**When silicon nitride starts to flake from an aluminum liner**

**Lecturer:** Data from four series of aluminum coupons are on the table, and two quantities are missing: the tensile stress $s_0$ that a nitride film has when it is deposited, and the toughness $\Gamma$ of its interface with the liner, in energy per area. The readings are made up for this exercise and rounded as data are. Each series of coupons was coated at 293 K with films of increasing thickness, given a long straight edge flaw, and warmed by $\theta$. The onset thickness $h$ is the smallest at which the flaw advanced.

| Warming $\theta$ (K) | Onset thickness $h$ (µm) |
|---:|---:|
| 20 | 6.93 |
| 40 | 3.66 |
| 60 | 2.38 |
| 80 | 1.60 |

Each thickness has an independent relative standard error $r$ of 2 %, rounding included. Find $s_0$, $\Gamma$ and the onset thickness $h_0$ of a liner that is not warmed.

**Student:** Before I fit anything, I want to know why there is a critical thickness at all. Stress doesn't depend on thickness here.

**Lecturer:** Stored energy per area does. Take a linearly elastic, isotropic film with Young's modulus $E$, Poisson ratio $\nu$ and equal biaxial stress $s$, uniform through the thickness. The wall is rigid: film forces don't deform it. Let $x$ point across the delamination front and $y$ along it. While the film is attached, $\sigma_x=\sigma_y=s$, and both elastic strains are $(1-\nu)s/E$. The energy per area is

$$U_1=\frac{h}{2}\,2s\,\frac{(1-\nu)s}{E}=\frac{(1-\nu)s^2h}{E}.$$

**Student:** Then the detached film relaxes and all of $U_1$ is released. Isn't that the driving force?

**Lecturer:** No. The detached strip has a free edge across $x$, so $\sigma_x=0$ far behind the front. Along a long straight front, however, it remains joined to the attached film and keeps its strain in $y$. With $\sigma_x=0$, that strain requires $\sigma_y=(1-\nu)s$. The strip therefore retains

$$U_2=\frac{h\sigma_y^2}{2E}=\frac{(1-\nu)^2s^2h}{2E}.$$

The rigid wall does no work, so the energy released per area of advance is

$$G=U_1-U_2=\frac{(1-\nu)s^2h}{2E}\,[2-(1-\nu)]=\frac{(1-\nu^2)s^2h}{2E}.$$

**Student:** You compared regions far ahead and far behind. What about the complicated field at the front?

**Lecturer:** In steady advance that field moves along unchanged. A step of the front turns a strip of the first region into a strip of the second, and the energy of the front field cancels. This needs a flaw long enough that the fields of the film edge and the front don't overlap. Advance begins when $G=\Gamma$, which gives

$$h_c=\frac{2E\Gamma}{(1-\nu^2)s^2}.$$

Here $\Gamma$ is the toughness for the type of loading at this front. We take the film to be in tension and free of through-cracks in every test.

**Student:** So one coupon series is enough. I put in its thickness and solve.

**Lecturer:** For which unknown? Double $s$ and quadruple $\Gamma$, and $h_c$ is the same. One onset thickness fixes the ratio $\Gamma/s^2$ and leaves the two factors open. Warming adds a stress whose size we can calculate, and that sets the scale.

**Student:** Calculate from what?

**Lecturer:** From the mismatch in thermal expansion. The liner expands by $\alpha_s\theta$ and the film, if free, would expand by $\alpha_f\theta$. The attached film must follow the liner, so both of its in-plane elastic strains increase by $\Delta\alpha\,\theta$, with $\Delta\alpha=\alpha_s-\alpha_f$. Hooke's law for equal biaxial strain then gives

$$s=s_0+B\theta,\qquad B=\frac{E\,\Delta\alpha}{1-\nu}.$$

For aluminum, $\alpha_s$ is 23.1 ppm/K at 293 K (compiled value, Kaye and Laby Online). For the model film we assume $E$ = 200 GPa, $\nu$ = 0.25 and $\alpha_f$ = 3 ppm/K. These constants, $s_0$ and $\Gamma$ are taken as the same in all tests, up to 373 K. Then $B$ = 5.36 MPa/K.

**Student:** The thickness still depends on the inverse square of a sum. That looks like a nonlinear fit.

**Lecturer:** Change the variable. With a reference thickness $h_r$ = 1 µm, define $y=\sqrt{h_r/h}$. The onset condition becomes a straight line:

$$y=a+b\theta,\qquad a=s_0\sqrt{\frac{(1-\nu^2)h_r}{2E\Gamma}},\qquad b=B\sqrt{\frac{(1-\nu^2)h_r}{2E\Gamma}}.$$

The ratio $a/b$ is free of $\Gamma$, and $b$ is free of $s_0$. Inverting,

$$s_0=B\,\frac{a}{b},\qquad \Gamma=\frac{(1-\nu^2)B^2h_r}{2E\,b^2}=\frac{E(1+\nu)(\Delta\alpha)^2h_r}{2(1-\nu)\,b^2},\qquad h_0=\frac{h_r}{a^2}.$$

**Student:** Fine, ordinary least squares on $y$, then?

**Lecturer:** Check the errors first. To first order, $\delta y=-\tfrac12\,y\,\delta h/h$, so the standard error of $y_i$ is $r y_i/2$. The points have equal relative errors and unequal absolute ones. With weights $w_i=1/y_i^2=h_i/h_r$, we minimize

$$\chi^2=\frac{4}{r^2}\sum_i w_i\,(y_i-a-b\theta_i)^2.$$

Define $S_n=\sum_i w_i\theta_i^n$ and $P_n=\sum_i\sqrt{w_i}\,\theta_i^n$. Since $w_iy_i=\sqrt{w_i}$, setting the derivatives with respect to $a$ and $b$ to zero gives

$$S_0a+S_1b=P_0,\qquad S_1a+S_2b=P_1.$$

With $D=S_0S_2-S_1^2$, the solution is

$$a=\frac{S_2P_0-S_1P_1}{D},\qquad b=\frac{S_0P_1-S_1P_0}{D}.$$

**Student:** I get $a$ = 0.2451 and $b$ = 0.006806 K⁻¹. That makes $s_0$ = 193 MPa and $\Gamma$ = 1.45 J/m². But four points will give me a line whether or not the model is right.

**Lecturer:** So look at the scatter. Your fit has $\chi^2$ = 1.85. Four points minus two fitted parameters leave two degrees of freedom, and independent errors of the stated size give an expected $\chi^2$ of 2. The scatter is below that expectation, so these data give no reason to add a parameter.

The four measured values of $y$ are compared here with your fitted line $a+b\theta$, for $h_r$ = 1 µm. The points lie close to the line and show no clear bend. Continued below the smallest warming tested, the line meets $\theta=0$ at the intercept $a$ = 0.245, which sets the onset thickness of the unwarmed liner.

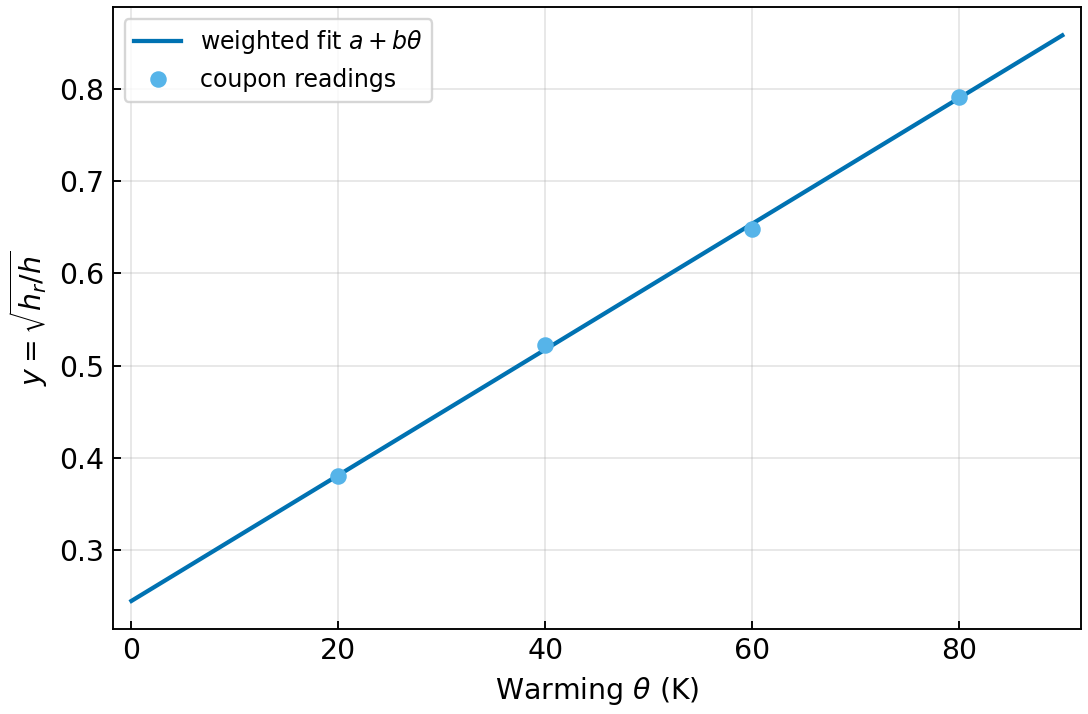

**Student:** I have another objection. Your weights contain the measured thicknesses. Their errors enter twice.

**Lecturer:** Follow them through. Start from points exactly on the line and disturb each thickness slightly. A change in a weight multiplies a residual that is zero, so it has no first-order effect. What remains is

$$\begin{pmatrix}S_0&S_1\\S_1&S_2\end{pmatrix}\begin{pmatrix}\delta a\\\delta b\end{pmatrix}=\sum_i w_i\,\delta y_i\begin{pmatrix}1\\\theta_i\end{pmatrix}.$$

The variance of $w_i\,\delta y_i$ is $w_i^2r^2y_i^2/4=r^2w_i/4$. The covariance matrix of the right side is therefore $r^2/4$ times the matrix on the left. Multiplying by the inverse matrix from both sides gives

$$\operatorname{var}a=\frac{r^2S_2}{4D},\qquad \operatorname{var}b=\frac{r^2S_0}{4D},\qquad \operatorname{cov}(a,b)=-\frac{r^2S_1}{4D}.$$

**Student:** The minus sign means that a line with too steep a slope tends to have too low an intercept.

**Lecturer:** Yes, and this matters for $s_0$, which contains their ratio. From $\delta\ln s_0=\delta a/a-\delta b/b$ and $\delta\ln\Gamma=-2\,\delta b/b$,

$$\left(\frac{\sigma_{s_0}}{s_0}\right)^2=\frac{r^2}{4D}\left(\frac{S_2}{a^2}+\frac{2S_1}{ab}+\frac{S_0}{b^2}\right),\qquad \frac{\sigma_\Gamma}{\Gamma}=\frac{r}{b}\sqrt{\frac{S_0}{D}}.$$

The thickness errors thus contribute 4.0 % to $s_0$ and 3.7 % to $\Gamma$.

**Student:** Then for the unwarmed liner I put both into $h_0\propto\Gamma/s_0^2$ and add the errors in quadrature. I get 8.8 %.

**Lecturer:** That sum treats $s_0$ and $\Gamma$ as independent, but both came from the same line. Their relative errors have the covariance

$$\operatorname{cov}(\ln\Gamma,\ln s_0)=\frac{r^2}{2D}\left(\frac{S_1}{ab}+\frac{S_0}{b^2}\right)>0.$$

They tend to rise together, and in $\Gamma/s_0^2$ part of the error cancels. The direct route is $h_0=h_r/a^2$, so

$$\frac{\sigma_{h_0}}{h_0}=\frac{2\sigma_a}{a}=\frac{r}{a}\sqrt{\frac{S_2}{D}}.$$

This is 4.5 %, with $h_0$ = 16.7 µm. It applies to an edge flaw that is also long enough for steady advance at this larger thickness.

**Student:** What if the thickness gauge itself is wrong, by the same factor for every film?

**Lecturer:** Let every $h_i$ be multiplied by $k$. Then all $y_i$ are divided by $\sqrt{k}$, and so are $a$ and $b$. Their ratio stays put. The inferred stress is unchanged, while $\Gamma$ and $h_0$ are multiplied by $k$.

**Student:** And your assumed film expansion? You can't average that away with more coupons.

**Lecturer:** Correct. Assign it an assumed standard uncertainty $u$ of 0.5 ppm/K, independent of the thickness errors. Because $s_0\propto\Delta\alpha$ and $\Gamma\propto(\Delta\alpha)^2$, the first-order contributions are $u/\Delta\alpha$ and $2u/\Delta\alpha$, or 2.5 % and 5.0 %. For $\Gamma$ this exceeds the contribution from the thickness readings. The line $y(\theta)$ is fitted without $\Delta\alpha$, so $h_0$ is unaffected.

**Student:** So I add these in quadrature, since this time the sources are independent?

**Lecturer:** Yes. With $E$ and $\nu$ held at their assumed values, the model's answers and standard errors are:

| Quantity | Inferred value | Standard error |
|---|---:|---:|
| Deposition stress $s_0$ (MPa) | 193 | 9 |
| Interface toughness $\Gamma$ (J/m²) | 1.45 | 0.09 |
| Unwarmed onset thickness $h_0$ (µm) | 16.7 | 0.7 |

**Student:** Then the buildup limit is known without knowing the film's modulus, but the stress and toughness behind it are not.

**Lecturer:** That is what the algebra says. The intercept alone gives $h_0$. Separating it into stress and toughness takes the slope, the elastic constants and the expansion mismatch.